# Donor spin relaxation with the field along [100]

## Problem

A phosphorus donor in silicon is represented by a model with six conduction valleys, one on each positive and negative cubic axis. The magnetic field has magnitude $B=$ 1 T and unit direction $\mathbf n=(n_x,n_y,n_z)$ in the cubic axes. The lattice temperature is $T=$ 0.5 K.

All material parameters are assumed values of the model:

| Quantity | Assumed value |
|---|---|
| mean electron $g$-factor, $g$ | 2 |
| one-valley anisotropy, $g'=g_\parallel-g_\perp$ | 0.001 |
| uniaxial deformation potential, $\Xi_u$ | 9 eV |
| singlet–doublet splitting, $\Delta$ | 12 meV |
| one-valley shear coefficient, $\beta$ | 1.2 |
| mass density, $\rho$ | 2300 kg/m³ |
| longitudinal sound speed, $v_l$ | 9000 m/s |
| transverse sound speed, $v_t$ | 5000 m/s |

The donor ground state is the valley singlet, with equal amplitudes in all six valleys. The doublet lies $\Delta$ above it. The coefficient $\beta$ says that a shear strain $\varepsilon_{xy}$ gives a $z$ valley the tensor elements $\delta g_{xy}=\delta g_{yx}=\beta\varepsilon_{xy}$; the other axes follow cyclically.

Assume an isotropic elastic medium, strain uniform over the donor, one-phonon transitions, and an orbital state that follows the strain adiabatically. Hyperfine coupling is left out.

Find:

1. the angular law of relaxation by valley repopulation, and its value for $\mathbf B\parallel[100]$;
2. $T_1$ for $\mathbf B\parallel[100]$;
3. the smallest tilt from [100] towards [010] at which the two mechanisms have equal rates;
4. $T_1$ for $\mathbf B\parallel[111]$.

## Solution

### Step 1. How strain moves the valley weights

Strain shifts both valleys on axis $i$ by $\Xi_u\varepsilon_{ii}$, apart from a shift common to all valleys. The two valleys of a pair therefore stay equally occupied, and three pair states suffice. In this basis the singlet is $(1,1,1)/\sqrt3$.

**Predict:** which part of the strain can change the weights $w_x,w_y,w_z$?

A common shift changes no weights, so what remains is

$$D_i=\varepsilon_{ii}-\tfrac13(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}).$$

First-order perturbation theory mixes in the doublet. The amplitude on axis $i$ becomes

$$c_i=\frac1{\sqrt3}\left(1-\frac{\Xi_uD_i}{\Delta}\right),$$

and hence, to first order,

$$\delta w_i=-\frac{2\Xi_u}{3\Delta}D_i .$$

A pair on axis $i$ contributes $g_\parallel$ to $g_{ii}$, and the other pairs contribute $g_\perp$. Thus $g_{ii}=g_\perp+g'w_i$, which gives

$$\delta g_{ii}=-\kappa D_i,\qquad \kappa=\frac{2g'\Xi_u}{3\Delta}.$$

With the assumed data, $\kappa=$ 0.500. The energy units cancel.

### Step 2. Which part flips the spin?

The unperturbed spin Hamiltonian is $\tfrac12g\mu_BB\,\mathbf n\cdot\boldsymbol\sigma$. Strain adds

$$\delta H=\tfrac12\mu_BB\,\mathbf u\cdot\boldsymbol\sigma,\qquad u_i=\sum_j\delta g_{ij}n_j .$$

The component of $\mathbf u$ along $\mathbf n$ changes the level spacing. The transverse component connects the two spin states:

$$|\langle\downarrow|\mathbf u\cdot\boldsymbol\sigma|\uparrow\rangle|^2
=u_\perp^2=|\mathbf u|^2-(\mathbf u\cdot\mathbf n)^2 .$$

**Predict:** what does repopulation do when $\mathbf n=(1,0,0)$?

Its tensor is diagonal, so $\mathbf u=(-\kappa D_x,0,0)$. This vector is parallel to the field, and $u_\perp=0$ for every strain. Repopulation then flips no spin.

### Step 3. Average over phonon directions

Take a phonon with unit wavevector $\mathbf k$ and real unit polarization $\mathbf e$. Its strain is proportional to

$$S_{ij}=\tfrac12(k_ie_j+k_je_i).$$

Angle brackets denote the average over $\mathbf k$; for transverse phonons they also include the sum over both polarizations. Isotropy fixes the form

$$\langle S_{ij}S_{kl}\rangle=\lambda\delta_{ij}\delta_{kl}
+s(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

The number $s$ is the shear average $\langle S_{xy}^2\rangle$. For longitudinal phonons,

$$s_l=\langle k_x^2k_y^2\rangle=\frac1{15}.$$

For transverse phonons, $\sum_{\mathbf e}e_ie_j=\delta_{ij}-k_ik_j$ gives

$$s_t=\tfrac14\langle k_x^2+k_y^2-4k_x^2k_y^2\rangle
=\tfrac14\left(\frac23-\frac4{15}\right)=\frac1{10}.$$

Let $D_i$ now be formed from $S_{ij}$ in place of $\varepsilon_{ij}$. Removing the trace removes $\lambda$:

$$\langle D_iD_j\rangle=2s\left(\delta_{ij}-\tfrac13\right).$$

**Predict:** insert $u_i=-\kappa D_in_i$ into $u_\perp^2$. Which combination of the $n_i$ survives?

$$\begin{aligned}
\langle u_\perp^2\rangle_{\rm rep}
&=2s\kappa^2\left[\frac23\sum_in_i^2-\sum_in_i^4+\frac13\Big(\sum_in_i^2\Big)^2\right]\\
&=2s\kappa^2\left(1-\sum_in_i^4\right)=4s\kappa^2f,
\end{aligned}$$

where

$$f=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2 .$$

This is the angular law at fixed $B$ and $T$. Since $\sum_in_i^4\ge\frac13$, with equality for equal $n_i^2$, the maximum is $f=\frac13$, reached along [111]. Along [100], $f=0$.

**Answer to part 1:** the repopulation rate is proportional to $f$ and vanishes for $\mathbf B\parallel[100]$.

### Step 4. Add the one-valley mechanism

Each shear component acts in one of the three valley pairs, and each pair has weight $\frac13$. The donor therefore acquires

$$\delta g_{ij}=\eta\varepsilon_{ij}\quad(i\ne j),\qquad \eta=\frac\beta3 .$$

The assumed $\beta$ gives $\eta=$ 0.400.

**Predict:** does this off-diagonal tensor also leave the spin alone for $\mathbf B\parallel[100]$?

No. Per unit of $S_{ij}$ it gives $\mathbf u=\eta(0,S_{xy},S_{xz})$, which is perpendicular to the field. Its average square is $2s\eta^2$.

For a general direction, the $xy$ shear contributes $s\eta^2(n_x^2+n_y^2-4n_x^2n_y^2)$. Adding the three shears gives

$$\langle u_\perp^2\rangle_{\rm one}=2s\eta^2(1-2f).$$

The isotropic form in Step 3 makes every average of a diagonal strain times a shear strain zero. The cross terms vanish, and the two contributions add:

$$\langle u_\perp^2\rangle=sA,\qquad
A=4\kappa^2f+2\eta^2(1-2f).$$

### Step 5. Turn the average into a rate

The phonon must carry the Zeeman energy, so $\omega=g\mu_BB/\hbar$. In a crystal of volume $V$, emission into a mode with occupation $N$ has the squared strain amplitude

$$|\varepsilon_{ij}|^2=\frac{\hbar q^2}{2\rho V\omega}(N+1)S_{ij}^2,
\qquad q=\frac\omega v .$$

For one polarization, the number of modes per unit energy is $V\omega^2/(2\pi^2\hbar v^3)$. Fermi's golden rule gives, for a branch with speed $v$,

$$\begin{aligned}
\Gamma_{\rm em}
&=\frac{2\pi}\hbar\left(\frac{\mu_BB}2\right)^2
\frac{\hbar\omega(N+1)}{2\rho Vv^2}
\frac{V\omega^2}{2\pi^2\hbar v^3}\langle u_\perp^2\rangle\\
&=\frac{\mu_B^2B^2\omega^3}{8\pi\hbar\rho v^5}(N+1)\langle u_\perp^2\rangle .
\end{aligned}$$

The transverse polarization sum is already inside $\langle u_\perp^2\rangle$.

**Predict:** what replaces $N+1$ in $1/T_1$?

Absorption carries the factor $N$. The population difference of a two-level system relaxes at the sum of the upward and downward rates, so the factor is

$$2N+1=\coth\frac{\hbar\omega}{2k_BT}.$$

Summing the branches gives

$$\boxed{\frac1{T_1}=\frac{\mu_B^2B^2\omega^3}{8\pi\hbar\rho}
\coth\left(\frac{\hbar\omega}{2k_BT}\right)\Lambda A},\qquad
\Lambda=\frac1{15v_l^5}+\frac1{10v_t^5}.$$

### Step 6. Evaluate the [100] lifetime

Here $f=0$ and $A=2\eta^2$. The pieces are:

- $\mu_BB=$ 9.27 × 10⁻²⁴ J
- $\omega=$ 1.76 × 10¹¹ s⁻¹
- $\coth(\hbar\omega/2k_BT)=$ 1.15
- $\Lambda=$ 3.31 × 10⁻²⁰ s⁵ m⁻⁵
- $A=$ 0.320

The units combine as

$$\frac{\mathrm{J^2\,s^{-3}}}{(\mathrm{J\,s})(\mathrm{kg\,m^{-3}})}\,
\mathrm{s^5\,m^{-5}}
=\frac{\mathrm{J\,s}}{\mathrm{kg\,m^2}}=\mathrm{s^{-1}} .$$

The rate is 9.33 × 10⁻⁴ s⁻¹.

**Answer to part 2:** $T_1=$ 1070 s for the model donor, and the one-valley mechanism supplies the whole rate.

### Step 7. Tilt the field

Let $\mathbf n=(\cos\varphi,\sin\varphi,0)$. Then $f=\frac14\sin^22\varphi$.

**Predict:** do you need the phonon factors again to find the crossing?

They multiply both mechanisms equally and cancel. Equal rates require

$$4\kappa^2f=2\eta^2(1-2f),$$

and therefore

$$\sin^22\varphi=\frac{2\eta^2}{\kappa^2+\eta^2}.$$

A solution exists because $\eta<\kappa$ for these parameters.

The tilt angle $\varphi$ runs from [100] to [010] in the plot of the two rates and their sum, each divided by the total rate at [100], with $\kappa=$ 0.500 and $\eta=$ 0.400 held fixed. Repopulation grows from zero while the one-valley rate falls, so the two curves meet at the marked angle; they meet again on the way to [010]. The total changes less than either part and is largest midway between the two axes.

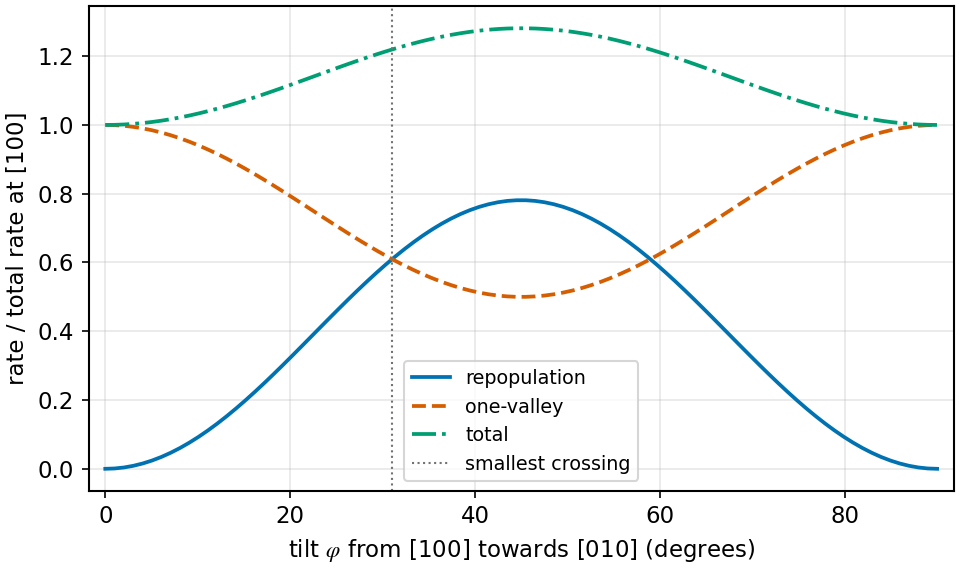

**Answer to part 3:** the smallest crossing angle is $\varphi=$ 31.0°.

For $\mathbf B\parallel[111]$, put $f=\frac13$:

$$A_{111}=\frac{4\kappa^2+2\eta^2}3,\qquad
\frac{(1/T_1)_{111}}{(1/T_1)_{100}}
=\frac13\left(1+\frac{2\kappa^2}{\eta^2}\right).$$

This ratio is 1.38.

**Answer to part 4:** $T_1=$ 780 s for $\mathbf B\parallel[111]$.

**Predict:** which field direction gives the longest total lifetime at this $B$ and $T$?

Rewrite the angular factor as

$$A=2\eta^2+4(\kappa^2-\eta^2)f .$$

Since $\eta<\kappa$, $A$ increases with $f$. The model donor has its longest lifetime along the cubic axes, where repopulation vanishes, and its shortest along the [111] family of directions.